# Periodic pulse limiting current of a Nernst layer

A rectangular cathodic current of density $i_p$ flows for a time $t_{on}$, then no current flows until the period $T$ ends, with $0<t_{on}<T$. This guide finds the largest $i_p$ that a diffusion layer can sustain in the periodic state. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

- The metal ion moves by diffusion alone, in one dimension, through a stagnant layer $0<x<\delta$. The electrode is at $x=0$.
- The diffusivity $D$ and the thickness $\delta$ are constant in time.
- The concentration is held at the bulk value, $c(\delta,t)=c_b$.
- Cathodic current density $i$ counts as positive. All of it reduces the ion, with $n$ electrons per ion. Double-layer charging is left out.
- Each cycle starts at $t=0$ with the on-time.

Let $F$ be the Faraday constant and $j(t)=i(t)/(nF)$ the molar flux consumed at the electrode. Then

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad D\frac{\partial c}{\partial x}\Big|_{x=0}=j(t).$$

For direct current, the steady profile is linear. Its surface concentration reaches zero at

$$i_L=\frac{nFDc_b}{\delta}.$$

The pulse limiting current density $i_{pl}$ is defined as the largest $i_p$ for which the periodic concentration is nowhere negative.

**Predict.** Which variable turns the condition at $x=\delta$ into a homogeneous one?

It is the deficit $u=c_b-c$. It obeys

$$\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2},\qquad u(\delta,t)=0,\qquad \frac{\partial u}{\partial x}\Big|_{x=0}=-\frac{j(t)}{D}.$$

The requirement $c\ge 0$ becomes $u\le c_b$.

## 2. Modes of the layer

With the current off, the deficit has zero slope at $x=0$ and zero value at $x=\delta$.

**Predict.** Which cosines satisfy both conditions?

They are

$$\varphi_m(x)=\cos(q_m x),\qquad q_m=\frac{m\pi}{2\delta},\qquad m=1,3,5,\dots$$

The slope of each vanishes at $x=0$, and $\cos(m\pi/2)=0$ for odd $m$. By the Sturm–Liouville theorem these functions are orthogonal and complete on the layer. Their norm is

$$\int_0^\delta \varphi_m^2\,dx=\frac{\delta}{2}.$$

The expansion and its amplitudes are therefore

$$u(x,t)=\sum_{m\ \mathrm{odd}}a_m(t)\varphi_m(x),\qquad a_m(t)=\frac{2}{\delta}\int_0^\delta u\,\varphi_m\,dx.$$

The driven deficit has a nonzero slope at $x=0$, so the series is not differentiated term by term. Instead, the diffusion equation is projected onto $\varphi_m$. Two integrations by parts give

$$\int_0^\delta \frac{\partial^2u}{\partial x^2}\varphi_m\,dx=\left[\frac{\partial u}{\partial x}\varphi_m-u\varphi_m'\right]_0^\delta-q_m^2\int_0^\delta u\,\varphi_m\,dx.$$

**Predict.** Which of the four boundary terms survives?

At $x=\delta$ both $\varphi_m$ and $u$ vanish. At $x=0$ the derivative $\varphi_m'$ vanishes and $\varphi_m=1$. The bracket thus equals $-\partial u/\partial x|_{x=0}=j/D$. Multiplication by $2D/\delta$ gives one ordinary differential equation per mode:

$$\frac{da_m}{dt}=-\Lambda_m a_m+\frac{2j(t)}{\delta},\qquad \Lambda_m=Dq_m^2=\frac{m^2\pi^2D}{4\delta^2}.$$

## 3. The periodic state

During the on-time $j=j_p=i_p/(nF)$ is constant. The stationary value of the mode equation is then

$$A_m=\frac{2j_p}{\delta\Lambda_m}=\frac{8}{m^2\pi^2}\,\frac{j_p\delta}{D}.$$

Solving through the on-time gives

$$a_m(t_{on})=A_m+\left[a_m(0)-A_m\right]e^{-\Lambda_m t_{on}}.$$

During the off-time the amplitude decays:

$$a_m(T)=a_m(t_{on})\,e^{-\Lambda_m(T-t_{on})}.$$

**Predict.** What condition fixes the unknown starting value $a_m(0)$?

Periodicity does: $a_m(T)=a_m(0)$. Substituting the off-time result for $a_m(0)$ in the on-time result gives

$$a_m(t_{on})=A_m\left(1-e^{-\Lambda_m t_{on}}\right)+a_m(t_{on})\,e^{-\Lambda_m T}.$$

Collecting the terms in $a_m(t_{on})$ yields

$$a_m(t_{on})=A_m\,\frac{1-e^{-\Lambda_m t_{on}}}{1-e^{-\Lambda_m T}}.$$

This state is reached from any initial profile with finite amplitudes. The difference between two solutions with the same current obeys the mode equation without its source, so each cycle multiplies it by $e^{-\Lambda_mT}<1$.

## 4. Where and when depletion comes first

The limit must be imposed at the place and time of the largest deficit.

**Predict.** Where and when is that?

Since $t_{on}<T$, the last formula gives $0<a_m(t_{on})<A_m$. The starting value $a_m(0)$ is smaller still and also positive. During the on-time, $a_m$ therefore stays below $A_m$, and the mode equation gives $da_m/dt=\Lambda_m(A_m-a_m)>0$. During the off-time, $a_m$ falls. Every amplitude thus peaks at $t=t_{on}$.

All amplitudes are positive and bounded by $A_m$, which is proportional to $1/m^2$. The series therefore converges uniformly, including at the surface. From $|\varphi_m|\le1$ and $\varphi_m(0)=1$ it follows that

$$u(x,t)\le\sum_{m\ \mathrm{odd}}a_m(t)=u(0,t)\le u(0,t_{on}).$$

The surface at the end of the pulse is the first place to be depleted.

## 5. The limiting current

Inserting $A_m$ gives the largest deficit:

$$u(0,t_{on})=\frac{j_p\delta}{D}\,S,\qquad S=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\,\frac{1-e^{-\Lambda_m t_{on}}}{1-e^{-\Lambda_m T}}.$$

At the limit this deficit equals $c_b$.

**Predict.** Does $S$ equal $i_{pl}/i_L$ or its inverse?

Setting $j_p=i_{pl}/(nF)$ gives

$$c_b=\frac{i_{pl}\,\delta}{nFD}\,S=c_b\,\frac{i_{pl}}{i_L}\,S.$$

Hence $S$ is the inverse ratio:

$$\boxed{\frac{i_L}{i_{pl}}=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\,\frac{1-e^{-\Lambda_m t_{on}}}{1-e^{-\Lambda_m T}},\qquad \Lambda_m=\frac{m^2\pi^2D}{4\delta^2}}$$

The result holds under the premises of Section 1.

## 6. Bounds and a form for computation

Let $\theta=t_{on}/T$ be the duty cycle.

**Predict.** Can pulsing raise the time-averaged current density $\theta i_{pl}$ above $i_L$?

The function $1-e^{-y}$ is strictly concave and vanishes at $y=0$. For $0<\theta<1$ and $y>0$ this implies

$$\theta<\frac{1-e^{-\theta y}}{1-e^{-y}}<1.$$

Set $y=\Lambda_mT$ in each term and use

$$\sum_{m\ \mathrm{odd}}\frac{1}{m^2}=\frac{\pi^2}{8}.$$

The sum then satisfies $\theta<S<1$, so that

$$i_L<i_{pl}<\frac{i_L}{\theta},\qquad \theta i_{pl}<i_L.$$

The peak can exceed the direct-current limit, but the average cannot.

As $T\to0$ at fixed $\theta$, each fraction tends to $\theta$. The fractions are bounded by 1 and the weights $1/m^2$ are summable, so the limit may be taken term by term. This gives $i_{pl}\to i_L/\theta$. As $T\to\infty$ at fixed $\theta$, each fraction tends to 1 and $i_{pl}\to i_L$.

The terms of the boxed series fall as $1/m^2$. Subtracting each fraction from 1 gives an equivalent sum whose terms fall exponentially in $m^2$:

$$S=1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\,\frac{e^{-\Lambda_m t_{on}}-e^{-\Lambda_m T}}{1-e^{-\Lambda_m T}}.$$

Each fraction here is at most $e^{-\Lambda_m t_{on}}$. Stopping after $m=61$ therefore leaves an error in $S$ below $e^{-63^2\Lambda_1t_{on}}$.

## 7. Illustration: copper on a rotating disk

A model copper bath plates $\mathrm{Cu^{2+}}$ with $n=2$ on a disk turning at 1600 rpm. The pulse frequency is 100 Hz and the duty cycle is 0.2. The assumed bath parameters are $D=$ 5 × 10⁻¹⁰ m²/s, kinematic viscosity $\nu=$ 10⁻⁶ m²/s and $c_b=$ 100 mol/m³.

### Layer thickness

Let $\omega$ be the angular speed and $z$ the distance from the disk. The model takes the axial velocity near the disk as

$$v_z=-a\,\omega\sqrt{\frac{\omega}{\nu}}\,z^2,$$

with an assumed coefficient $a=$ 0.51. The concentration depends on $z$ alone, and this velocity law is used throughout the boundary layer. The steady balance $v_z\,c'=D\,c''$ integrates to

$$c'(z)=c'(0)\,e^{-z^3/\ell^3},\qquad \ell^3=\frac{3D}{a\omega}\sqrt{\frac{\nu}{\omega}}.$$

**Predict.** Which stagnant thickness gives the same steady limiting flux?

At the direct-current limit $c(0)=0$, and integration from the disk to the bulk gives $c_b=c'(0)\,\ell\,\Gamma(4/3)$. The stagnant layer has the surface gradient $c_b/\delta$. Equating the gradients gives

$$\delta=\Gamma(4/3)\,\ell.$$

The numbers are $\omega=$ 168 rad/s and $\delta=$ 9.88 µm. The pulse model holds this thickness fixed through the cycle.

### Pulse limit

The period is $T=$ 10 ms and the on-time is $t_{on}=$ 2 ms. The remaining quantities follow from the formulas above:

| Quantity | Value |
|---|---|
| $\Lambda_1$ | 12.6 s⁻¹ |
| $\Lambda_1t_{on}$ | 0.0253 |
| $\Lambda_1T$ | 0.126 |
| $S=i_L/i_{pl}$ | 0.274 |
| $i_L$ | 97.6 mA/cm² |
| $i_{pl}$ | 357 mA/cm² |
| $\theta i_{pl}$ | 71.3 mA/cm² |
| upper bound $i_L/\theta$ | 488 mA/cm² |

**Predict.** At this limit, what is the surface concentration at the end of the pulse?

It is zero, by the condition that fixed $i_{pl}$. The peak limit of this model bath is 3.65 times its direct-current limit, while the average current density is 0.731 times that limit.

How much does a higher pulse frequency raise the peak and average current densities that this bath can sustain? The plot shows $i_{pl}$ and $\theta i_{pl}$ against $1/T$, with the duty cycle fixed at 0.2, the layer thickness at 9.88 µm, and $D$ and $c_b$ as above. The peak limit climbs from near $i_L$ towards $i_L/\theta$, while the average approaches $i_L$ from below.

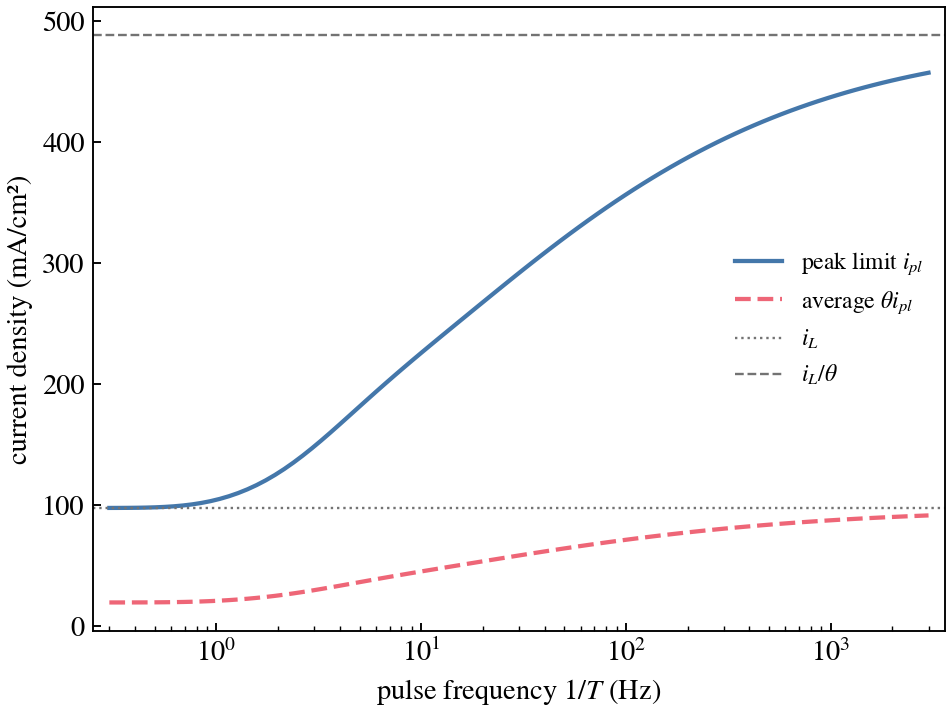

